# Bulk viscosity of a Fermi liquid: comments in the margin

**Conventions.** The flow has divergence $\theta=\nabla\cdot\mathbf u$, and the isotropic viscous part of the momentum flux is $-\zeta\theta$. Momenta are measured in the local rest frame, $p_F=\hbar(3\pi^2n)^{1/3}$, $v_F=p_F/m^*$, $k_BT_F=p_Fv_F/2$, and $\nu=m^*p_F/(\pi^2\hbar^3)$ is the density of states for both spins, so $n=\nu p_Fv_F/3$. The neutralising background is compressed together with the electrons, so no macroscopic field appears.

**Result.** With $\beta'$ and $\gamma$ defined below, to leading order in $T/T_F$,
$$\zeta=\frac{\pi^2\beta'^2}{18\,\gamma}\,n\hbar\left(\frac{T}{T_F}\right)^2 .$$

## Comments shared by both routes

**Which density dependence matters?** Take the energy density
$$\mathcal E=\frac1V\sum_{\mathbf p\sigma}\varepsilon(p,n)f_p+w(n).$$
The quasiparticle energy is $\varepsilon(p,n)$ plus a term independent of $p$, which the chemical potential absorbs. Near the Fermi momentum, with $y=p/p_F$, write
$$\varepsilon-\varepsilon_F=A\left[(y^2-1)+\tfrac12\beta\,(y^2-1)^2+\dots\right],\qquad A(n)=\frac{p_F^2}{2m^*(n)} .$$
Then $v/p=[1+\beta(y^2-1)+\dots]/m^*$, so $\beta(n)$ states how the mass $p/v$ varies with momentum.

In a uniformly scaled volume each momentum scales as $n^{1/3}$, hence $y$ stays fixed. The change of a level is therefore governed by
$$D\varepsilon\equiv n\frac{d\varepsilon}{dn}\Big|_y=\frac{pv}{3}+n\frac{\partial\varepsilon}{\partial n}.$$
Let $\xi$ be the energy from the chemical potential and $\beta'=d\beta/d\ln n$. Differentiating the expansion gives
$$D\varepsilon=\text{const}+\frac{d\ln A}{d\ln n}\,\xi+\frac{\beta'}{p_Fv_F}\,\xi^2+\dots$$
The density dependence of $m^*$ sits in the linear term. The quadratic term needs a density-dependent $\beta$.

**Why $x^2-\pi^2/3$?** Subtract from $D\varepsilon$ a constant and a multiple of $\xi$ so that the remainder $Q$ is orthogonal to number and energy:
$$\sum f(1-f)\,Q=0,\qquad \sum f(1-f)\,\xi\,Q=0 .$$
Put $x=\xi/k_BT$ and $R(x)=\sqrt{f(1-f)}=1/(2\cosh\tfrac x2)$. Since $\int R^2dx=1$ and $\int x^2R^2dx=\pi^2/3$,
$$Q=\frac{\beta'(k_BT)^2}{p_Fv_F}\,q(x),\qquad q=x^2-\frac{\pi^2}{3}.$$
The slope of the density of states and the cubic term of $D\varepsilon$ leave a linear coefficient of order $T^2$. Its contribution to $Q$ is of order $T^3$, one power higher.

**When is the driving term zero?** If $\varepsilon=U(n)+E(n)\,g(p/p_F)$, then $D\varepsilon$ is linear in $\varepsilon$ and $Q=0$ at every temperature. A scale-invariant dispersion and interaction belong to this class. So does $p^2/2m^*(n)$ with any function $m^*(n)$: a density-dependent mass in a purely parabolic dispersion gives no bulk viscosity in this model.

**What do collisions do to an isotropic deviation?** Write $\delta f=f(1-f)\psi=R\varphi$. For isotropic, spin-independent $\psi$ the angular and spin average of the transition rate factors out:
$$I=-2\Gamma\!\int\! dx_2dx_3dx_4\,\delta(x_1+x_2-x_3-x_4)\,f_1f_2(1-f_3)(1-f_4)\,(\psi_1+\psi_2-\psi_3-\psi_4).$$
Three energy integrations and one delta function give $\Gamma\propto T^2$. Set
$$\Gamma=\gamma\,\frac{(k_BT)^2}{\hbar k_BT_F}$$
with a dimensionless constant $\gamma$. The integrals needed are
$$\int\! dx_3\,(1-f_3)(1-f_{s-x_3})=\frac{s}{1-e^{-s}},\qquad \int\! dx_2\,f_2(1-f_{x_2-d})=\frac{d}{e^{d}-1},$$
$$\int\! dx_2\,f_2\,\frac{x_1+x_2}{1-e^{-(x_1+x_2)}}=\tfrac12(\pi^2+x_1^2)(1-f_1).$$
With $f=Re^{-x/2}$ the exponentials combine into kernels $s/(2\sinh\frac s2)$. For even $\varphi$ the $\psi_2$ term cancels one of the two outgoing terms, leaving $I=-R\,\Gamma\mathcal L\varphi$ with
$$\mathcal L\varphi=(\pi^2+x^2)\varphi(x)-\int\! dx'\,\frac{x-x'}{\sinh\frac{x-x'}2}\,\varphi(x').$$
Under $\tilde\varphi(k)=\int e^{ikx}\varphi\,dx$ the kernel becomes $2\pi^2\operatorname{sech}^2\pi k$, so
$$\mathcal L=-\frac{d^2}{dk^2}+\pi^2-2\pi^2\operatorname{sech}^2\pi k .$$
The source $S=qR$ becomes
$$\tilde S=\pi^3\left(2\operatorname{sech}^3\pi k-\tfrac43\operatorname{sech}\pi k\right).$$

## Route A: kinetic equation and entropy production

**Where does the driving term enter?** Without collisions $f$ is constant at fixed $y$. The local equilibrium $f_0$ is not, because its levels, chemical potential and temperature change. Continuity gives $\dot n=-n\theta$, hence $\dot x|_y=-\theta Q/k_BT$. The rates of change of chemical potential and temperature are fixed by conservation of number and energy, which are the two conditions on $Q$. To first order in a slow $\theta$,
$$f_0(1-f_0)\frac{\theta Q}{k_BT}=I\quad\Rightarrow\quad \Gamma\mathcal L\varphi=-\frac{\theta}{k_BT}\,QR .$$

**How is the integral equation solved?** Consider $\mathcal L\chi=S$ and set $\tilde\chi=h(k)\operatorname{sech}\pi k$. Since $\operatorname{sech}\pi k$ is annihilated by $\mathcal L$,
$$-\frac{d}{dk}\left(\operatorname{sech}^2\pi k\;h'\right)=\tilde S\operatorname{sech}\pi k .$$
One integration, with vanishing flux at infinity, gives
$$\operatorname{sech}^2\pi k\;h'=-\tfrac{2\pi^2}{3}\tanh\pi k\,\operatorname{sech}^2\pi k,$$
so $h'=-\frac{2\pi^2}3\tanh\pi k$ and $h=-\frac{2\pi}3\ln\cosh\pi k+\text{const}$. The constant is a change of particle number, fixed by matching the density. It drops out of
$$J\equiv\int S\chi\,dx=\frac1{2\pi}\int\operatorname{sech}^2\pi k\;h'^2\,dk=\frac{4\pi^2}{27}.$$

**How does $\zeta$ follow without a stress formula?** Collisions change the entropy density at the rate $\dot s=-k_B\nu k_BT\int I\psi\,dx$, because the equilibrium part of $\ln[f/(1-f)]$ is a combination of conserved quantities. Hence
$$T\dot s=\nu(k_BT)^2\,\Gamma\int\varphi\,\mathcal L\varphi\,dx=\frac{\nu\theta^2}{\Gamma}\left[\frac{\beta'(k_BT)^2}{p_Fv_F}\right]^2J .$$
Hydrodynamics assigns $T\dot s=\zeta\theta^2$ to a uniform compression, so
$$\zeta=\frac{\nu\beta'^2(k_BT)^4}{\Gamma\,(p_Fv_F)^2}\,\frac{4\pi^2}{27}.$$
Inserting $\nu=3n/(p_Fv_F)$, $p_Fv_F=2k_BT_F$ and $\Gamma$ gives the stated result.

## Route B: pressure fluctuations and their decay

**What fluctuates?** No flow is imposed. The isotropic momentum flux is $\Pi=-d(V\mathcal E)/dV$ at frozen occupations of the scaled momenta. At fixed density its fluctuation is
$$\delta\Pi=\frac1V\sum D\varepsilon\,\delta f=\frac1V\sum Q\,\delta f,$$
where the last step uses fixed number and energy. At fixed $n$ the energy is linear in $f$, so the interaction adds nothing to the second variation. The entropy alone then gives the Gaussian weight, with variance $f(1-f)$ per state on the subspace of fixed number and energy.

**Which decay rates occur?** Fluctuations regress as $\partial_t\varphi=-\Gamma\mathcal L\varphi$. Factor the operator with
$$a=\frac{d}{dk}+\pi\tanh\pi k,\qquad a^\dagger=-\frac d{dk}+\pi\tanh\pi k .$$
Then $\mathcal L=a^\dagger a$, while $aa^\dagger=-d^2/dk^2+\pi^2$ has plane waves as eigenfunctions. Thus $\mathcal L$ has the number mode $\operatorname{sech}\pi k$ at zero and a continuum
$$u_\kappa=\frac{\kappa+i\pi\tanh\pi k}{\sqrt{\kappa^2+\pi^2}}\,e^{i\kappa k},\qquad \mathcal Lu_\kappa=(\kappa^2+\pi^2)u_\kappa,$$
normalised to $2\pi\delta(\kappa-\kappa')$. The source has no number component, and $\tilde S=a^\dagger\sigma$ with $\sigma=-\frac{2\pi^2}3\tanh\pi k\operatorname{sech}\pi k$. Moving $a^\dagger$ to the plane wave gives
$$\int u_\kappa^*\tilde S\,dk=\frac{2\pi}{3}\,\kappa\sqrt{\kappa^2+\pi^2}\,\operatorname{sech}\frac\kappa2 .$$

**How does the correlation integrate?** The normalised correlation function is
$$G(t)=\int S\,e^{-\Gamma\mathcal Lt}S\,dx=\frac19\int_{-\infty}^{\infty}\!d\kappa\,\kappa^2(\kappa^2+\pi^2)\operatorname{sech}^2\frac\kappa2\;e^{-\Gamma(\kappa^2+\pi^2)t}.$$
Its initial value is $\int q^2R^2dx=16\pi^4/45$. The time integral removes the factor $\kappa^2+\pi^2$:
$$\int_0^\infty G\,dt=\frac1{9\Gamma}\int_{-\infty}^{\infty}\kappa^2\operatorname{sech}^2\frac\kappa2\,d\kappa=\frac{4\pi^2}{27\,\Gamma}.$$
The Green–Kubo formula then yields
$$\zeta=\frac{V}{k_BT}\int_0^\infty\langle\delta\Pi(t)\,\delta\Pi(0)\rangle\,dt=\nu\left[\frac{\beta'(k_BT)^2}{p_Fv_F}\right]^2\frac{4\pi^2}{27\,\Gamma},$$
which reduces to the same result.

The full correlation flattens on the logarithmic scale as time passes and ends well above the straight line of a single exponential. Plotted is $G(t)/G(0)$ against $\Gamma t$, where no parameter remains to be fixed, together with the exponential that has the same initial value and the same time integral. Both would therefore give the same $\zeta$, but the continuum of decay rates leaves a slower tail.

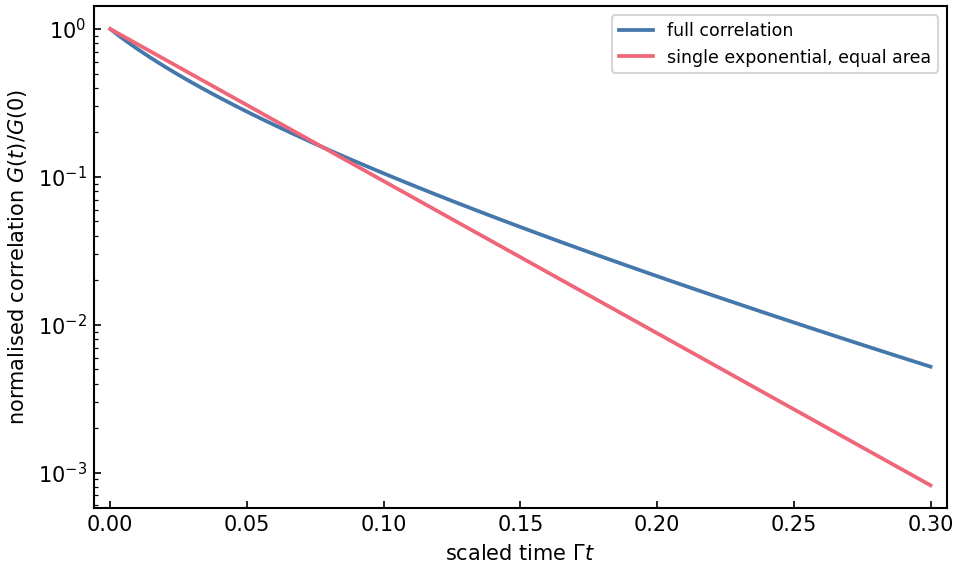

## Comments on temperature and size

**Why is $\zeta/\eta$ of order $(T/T_F)^4$?** Define $\tau_\eta$ by $\eta=\frac15np_Fv_F\tau_\eta$. Shear drives the Fermi surface with a term independent of $x$ at leading order, and its collision operator is again $\Gamma$ times a temperature-independent operator in $x$. Hence $b=\pi^2\Gamma\tau_\eta$ is a constant, and
$$\eta=\frac{2b}{5\pi^2\gamma}\,n\hbar\left(\frac{T_F}{T}\right)^2,\qquad \frac\zeta\eta=\frac{5\pi^4}{36\,b}\,\beta'^2\left(\frac T{T_F}\right)^4 .$$
The squared driving term supplies $T^4$ and the collision time supplies $T^{-2}$, so $\zeta\propto T^2$.

**The model at $r_s=4$.** Let $r_s=4$ in units of the Bohr radius and $T=300$ K. The assumed parameters are $m^*/m_e=1.1$ at this density, $\beta'=0.1$, $\gamma=0.5$ and $b=1$. The model gives:

| quantity | value |
|---|---|
| $n$ | 2.52 × 10²² cm$^{-3}$ |
| $T_F$ | 3.30 × 10⁴ K |
| $T/T_F$ | 0.00908 |
| $\zeta$ | 2.40 × 10⁻¹² Pa s |
| $\eta$ | 0.00261 Pa s |
| $\zeta/\eta$ | 9.19 × 10⁻¹⁰ |

## What each route assumes

**Both routes** assume the energy functional above with a smooth dispersion, $T\ll T_F$, and two-body collisions that conserve number, momentum and energy. The averaged transition rate is finite and taken at the Fermi surface. The collision operator and the driving term $Q$ are thus common to both routes; the inversion and the link to $\zeta$ are obtained separately.

**Route A** assumes a compression slow enough for a first-order deviation from local equilibrium, and identifies the entropy produced by collisions with the hydrodynamic expression $\zeta\theta^2/T$.

**Route B** assumes Gaussian equilibrium fluctuations at fixed number and energy, their regression under the linearised collision operator, and the Green–Kubo formula.